\section*{Exchange-hole dipole moment and $C_6$}

\subsection*{1. Conventions and premises}

Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$). Each nucleus is the origin for its own electrons. The electronic dipole operator is $\boldsymbol\mu=-\sum_i\mathbf r_i$. The dispersion energy is written $E_{\rm disp}=-C_6/R^6$. Orbitals are real.

\begin{itemize}
\item[P1] Two neutral atoms $A$, $B$ have spherical, orbitally non-degenerate ground states. Their densities do not overlap, the interaction is the non-retarded dipole--dipole term, and it is treated to second order.
\item[P2] One mean excitation energy $U$ per atom stands for its whole spectrum. It is fixed by the static polarisability $\alpha$.
\item[P3] The mean-square dipole $\langle\mu^2\rangle$ is replaced by the exchange-hole quantity $\langle M_1^2\rangle$ defined in section 4.
\end{itemize}

\subsection*{2. Second-order energy}

With the $z$ axis along the line joining the nuclei,
\begin{equation}
V=\frac{\mu_x^A\mu_x^B+\mu_y^A\mu_y^B-2\mu_z^A\mu_z^B}{R^3}.
\end{equation}
Let $\omega_m>0$ be the excitation energy of level $m$ and
\begin{equation}
D_m=\sum_{\text{states of level }m}|\langle 0|\boldsymbol\mu|m\rangle|^2 .
\end{equation}
Continuum levels enter as integrals. Spherical symmetry gives, after summation over the states of a level,
\begin{equation}
\sum\langle0|\mu_a|m\rangle\langle m|\mu_b|0\rangle=\tfrac13\delta_{ab}D_m .
\end{equation}
A spherical atom has $\langle\boldsymbol\mu\rangle=0$. Hence the first-order energy vanishes, and so do all second-order terms in which one atom stays in its ground state. In the squared matrix element of $V$ the cross terms drop out, and the coefficients $1,1,-2$ contribute $1+1+4=6$. The two factors $\tfrac13$ turn this into $\tfrac69=\tfrac23$:
\begin{equation}
C_6=\frac23\sum_{m,n\neq0}\frac{D_m^AD_n^B}{\omega_m^A+\omega_n^B}.
\end{equation}

In a static field $F$ along $z$ the second-order energy is $-\tfrac12\alpha F^2$, so
\begin{equation}
\alpha=2\sum_{m\ne0}\frac{D_m/3}{\omega_m}=\frac23\sum_{m\neq0}\frac{D_m}{\omega_m}.
\end{equation}
Completeness of the states, with $\langle\boldsymbol\mu\rangle=0$, gives
\begin{equation}
\sum_{m\neq0}D_m=\langle\mu^2\rangle\equiv D .
\end{equation}

\subsection*{3. Closure}

By P2 every $\omega_m$ in $\alpha$ is replaced by $U$. Then $\alpha=\tfrac23D/U$, that is
\begin{equation}
U=\frac{2D}{3\alpha}.
\end{equation}
The same replacement in $C_6$ gives
\begin{equation}
C_6^{\rm cl}=\frac23\,\frac{D_AD_B}{U_A+U_B}
=\frac{D_AD_B}{D_A/\alpha_A+D_B/\alpha_B}
=\frac{\alpha_A\alpha_BD_AD_B}{\alpha_AD_B+\alpha_BD_A}.
\end{equation}

\textbf{Sign of the closure error.} Put $t_m=1/\omega_m^A$, $s_n=1/\omega_n^B$ and $f(t,s)=ts/(t+s)$. Then
\begin{equation}
C_6=\tfrac23D_AD_B\sum_{m,n}\frac{D_m^A}{D_A}\frac{D_n^B}{D_B}\,f(t_m,s_n).
\end{equation}
The weights are non-negative and sum to 1. The weighted means of $t$ and $s$ are $3\alpha_A/(2D_A)=1/U_A$ and $1/U_B$. The value of $f$ at these means is $1/(U_A+U_B)$, so closure replaces the mean of $f$ by $f$ at the means. The Hessian of $f$ is
\begin{equation}
-\frac{2}{(t+s)^3}\begin{pmatrix}s^2&-ts\\-ts&t^2\end{pmatrix},
\end{equation}
with quadratic form $-2(s\,\delta t-t\,\delta s)^2/(t+s)^3\le0$. Thus $f$ is concave, and Jensen's inequality gives $C_6\le C_6^{\rm cl}$ whenever $D$ and $\alpha$ belong to the same spectrum as $C_6$.

\subsection*{4. The exchange hole supplies $D$}

Take a single determinant with orthonormal orbitals $\phi_i$ of spin $\sigma$ and $\rho_\sigma=\sum_i\phi_i^2$. An electron at $\mathbf r$ depletes the same-spin density at $\mathbf r'$ by
\begin{equation}
h_\sigma(\mathbf r,\mathbf r')=\frac1{\rho_\sigma(\mathbf r)}\Big[\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r')\Big]^2 .
\end{equation}
Orthonormality gives $\int h_\sigma\,d^3r'=1$. The electron (charge $-1$) and its hole (charge $+1$) therefore form a neutral pair with the origin-independent dipole
\begin{equation}
\mathbf d_{X\sigma}(\mathbf r)=\mathbf b_\sigma(\mathbf r)-\mathbf r,\qquad
\mathbf b_\sigma=\int\mathbf r'h_\sigma\,d^3r'=\frac1{\rho_\sigma}\sum_{ij}\mathbf X_{ij}\phi_i\phi_j,
\end{equation}
where $\mathbf X_{ij}=\int\phi_i\,\mathbf r\,\phi_j\,d^3r$. Define
\begin{equation}
\langle M_1^2\rangle=\sum_\sigma\int\rho_\sigma\,d_{X\sigma}^2\,d^3r .
\end{equation}

\textbf{Relation to $\langle\mu^2\rangle$.} Let
\begin{equation}
T=\int\rho r^2d^3r,\quad S=\sum_\sigma\sum_{ij}|\mathbf X_{ij}|^2,\quad B=\sum_\sigma\int\rho_\sigma b_\sigma^2\,d^3r .
\end{equation}
Since $\int\rho_\sigma\,\mathbf r\cdot\mathbf b_\sigma\,d^3r=\sum_{ij}|\mathbf X_{ij}|^2$, expanding the square gives
\begin{equation}
\langle M_1^2\rangle=T-2S+B .
\end{equation}
The Slater--Condon rules give for the determinant
\begin{equation}
\langle\mu^2\rangle_{\rm det}=T+\Big|\sum_i\mathbf X_{ii}\Big|^2-S=T-S,
\end{equation}
where the sum over all occupied spin orbitals vanishes because $\langle\boldsymbol\mu\rangle=0$. Hence
\begin{equation}
\langle M_1^2\rangle=\langle\mu^2\rangle_{\rm det}-(S-B).
\end{equation}
For each Cartesian component $a$, with $\phi$ the column of orbital values at $\mathbf r$, the Cauchy--Schwarz inequality reads
\begin{equation}
(\phi^TX_a\phi)^2\le(\phi^T\phi)(\phi^TX_a^2\phi),\qquad \phi^T\phi=\rho_\sigma .
\end{equation}
Dividing by $\rho_\sigma$, integrating and summing over $a$ and $\sigma$ gives $B\le S$. So $\langle M_1^2\rangle\le\langle\mu^2\rangle_{\rm det}$, with equality if all $\mathbf X_{ij}$ vanish.

P3 sets $D=\langle M_1^2\rangle$, and the closure formula becomes
\begin{equation}
\boxed{C_6=\frac{\alpha_A\alpha_B\langle M_1^2\rangle_A\langle M_1^2\rangle_B}{\alpha_A\langle M_1^2\rangle_B+\alpha_B\langle M_1^2\rangle_A}}
\end{equation}
For two equal atoms $C_6=\tfrac12\alpha\langle M_1^2\rangle$.

\subsection*{5. Check: two hydrogen atoms}

The orbital is $\psi_0=\pi^{-1/2}e^{-r}$. Its hole is $\psi_0^2(\mathbf r')$, centred on the nucleus, so $d_X=r$ and
\begin{equation}
\langle M_1^2\rangle=\langle r^2\rangle=4\int_0^\infty r^4e^{-2r}dr=3 .
\end{equation}
In a field $F$ along $z$ the perturbation is $Fz$. The first-order function is $\psi_1=-F(1+r/2)z\psi_0$, because with $g=(1+r/2)z$
\begin{equation}
(H_0-E_0)g\psi_0=\psi_0\big(-\tfrac12\nabla^2g+\partial_rg\big)=\psi_0\cos\theta\,(-1+1+r)=z\psi_0 .
\end{equation}
The second-order energy $\langle\psi_0|Fz|\psi_1\rangle$ then yields
\begin{equation}
\alpha=2\langle z^2(1+r/2)\rangle=\tfrac23\big(\langle r^2\rangle+\tfrac12\langle r^3\rangle\big)=\tfrac23\big(3+\tfrac{15}{4}\big)=\tfrac92 .
\end{equation}
Hence $C_6^{\rm cl}=\tfrac12\cdot\tfrac92\cdot3=\tfrac{27}{4}$. Here $D$ and $\alpha$ are those of the hydrogen spectrum, so section 3 makes $\tfrac{27}4$ an upper bound.

\textbf{Lower bound.} With $D_m=3\sum|\langle0|z|m\rangle|^2$, the sum over levels is
\begin{equation}
C_6=6\langle v|K^{-1}|v\rangle,\quad v=z_Az_B\psi_0^A\psi_0^B,\quad K=H_A+H_B-2E_0 .
\end{equation}
$K$ is positive on products of odd functions. Completing the square gives $\langle v|K^{-1}|v\rangle\ge2\langle\chi|v\rangle-\langle\chi|K|\chi\rangle$ for every such $\chi$. Take $\chi$ in the span of products of $f_k=r^ke^{-r}Y_{10}$, $k=1,2,3$. The one-atom integrals are
\begin{equation}
\begin{aligned}
S_{kl}&=\frac{(k+l+2)!}{2^{k+l+3}},\qquad
A_{kl}=\frac{kl+2}{2}\,\frac{(k+l)!}{2^{k+l+1}},\\
\beta_k&=\langle f_k|z\psi_0\rangle=\frac2{\sqrt3}\,\frac{(k+3)!}{2^{k+4}} .
\end{aligned}
\end{equation}
Here $A$ is the matrix of $H_0-E_0$, obtained from $\langle g\psi_0|H_0-E_0|g'\psi_0\rangle=\tfrac12\int\psi_0^2\,\nabla g\cdot\nabla g'\,d^3r$. Maximising over the span gives
\begin{equation}
C_6\ge6\,(\beta\otimes\beta)^T(A\otimes S+S\otimes A)^{-1}(\beta\otimes\beta).
\end{equation}
The right side evaluates to 6.498, below $\tfrac{27}4$ as required.

\subsection*{6. Illustration: Be with Slater 1s and 2s orbitals}

The model atom has the configuration $1s^22s^2$, built from
\begin{equation}
\chi_1=\sqrt{\frac{\zeta_1^3}{\pi}}\,e^{-\zeta_1r},\qquad
\chi_2=\sqrt{\frac{\zeta_2^5}{3\pi}}\,r\,e^{-\zeta_2r}.
\end{equation}
Assumed parameters, in atomic units: $\zeta_1=3.7$, $\zeta_2=0.975$ and $\alpha=40$.

\textbf{Orthogonalisation.} The two functions overlap. With $p=\zeta_1+\zeta_2$,
\begin{equation}
s=\langle\chi_1|\chi_2\rangle=\frac{8\sqrt3\,\zeta_1^{3/2}\zeta_2^{5/2}}{p^4}=0.194.
\end{equation}
The hole formula needs orthonormal orbitals, so
\begin{equation}
\phi_1=\chi_1,\qquad \phi_2=\frac{\chi_2-s\chi_1}{\sqrt{1-s^2}} .
\end{equation}

\textbf{Hole dipole.} Both orbitals are even, so every $\mathbf X_{ij}=0$. Then $\mathbf b_\sigma=0$, $d_{X\sigma}=r$ and $\langle M_1^2\rangle=\langle\mu^2\rangle_{\rm det}=\int\rho r^2d^3r$.

\textbf{Moments.} Writing $q_{ij}=\langle\chi_i|r^2|\chi_j\rangle$,
\begin{equation}
q_{11}=\frac3{\zeta_1^2}=0.219,\quad q_{22}=\frac{15}{2\zeta_2^2}=7.89,\quad q_{12}=\frac{20s}{p^2}=0.177.
\end{equation}
Two electrons in each orbital give
\begin{equation}
\langle M_1^2\rangle=2\Big[q_{11}+\frac{q_{22}-2sq_{12}+s^2q_{11}}{1-s^2}\Big]
=\frac{2(q_{11}+q_{22}-2sq_{12})}{1-s^2}=16.7\ \text{a.u.}
\end{equation}

The integral $\int\rho r^2d^3r$ weights the density with $r^2$, and the figure shows how this shifts the radial shares of the electrons ($\pi r^3\rho$) to those of $\langle M_1^2\rangle$ ($4\pi r^5\rho/\langle M_1^2\rangle$), for $\zeta_1=3.7$ and $\zeta_2=0.975$. Both are taken per unit of $\ln r$, so that each curve encloses unit area on the logarithmic axis. The electrons form an inner and an outer shell, but $\langle M_1^2\rangle$ comes almost wholly from the outer one: the two electrons in $\phi_1$ supply only 2.6 % of it.

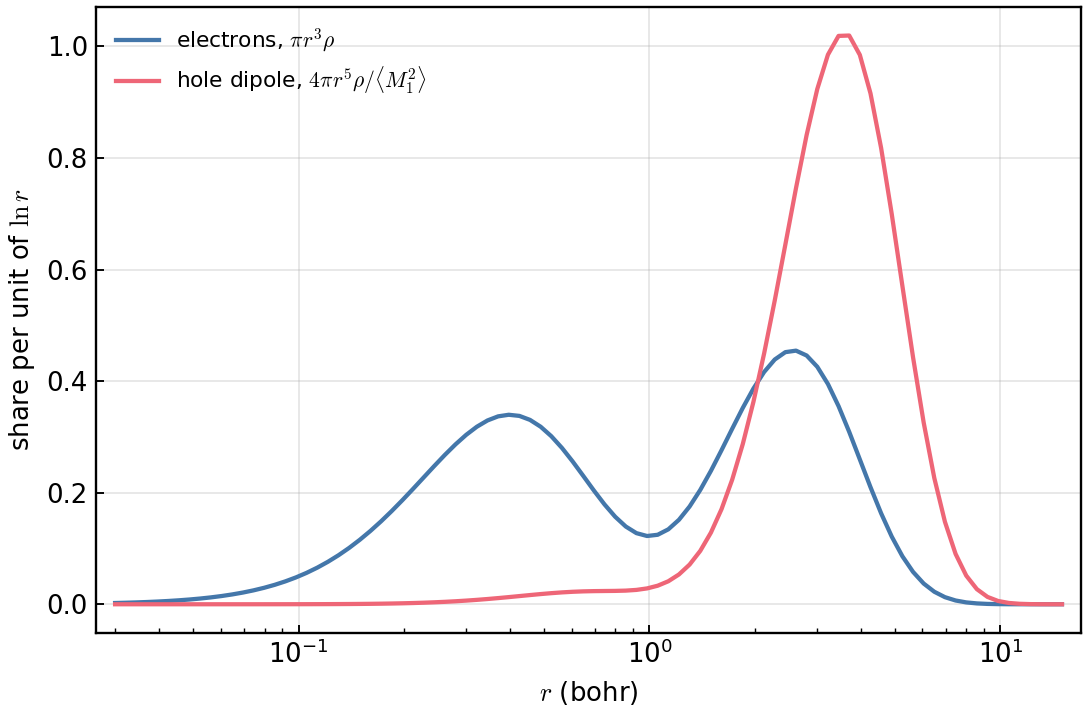

\textbf{Result.} The mean excitation energy is $U=2\langle M_1^2\rangle/(3\alpha)=0.278$ hartree, or 7.58 eV. For two such atoms
\begin{equation}
C_6=\tfrac12\alpha\langle M_1^2\rangle=334\ \text{a.u.}=200\ \text{eV\,\AA}^6 .
\end{equation}
This value belongs to the model defined by the three assumed parameters.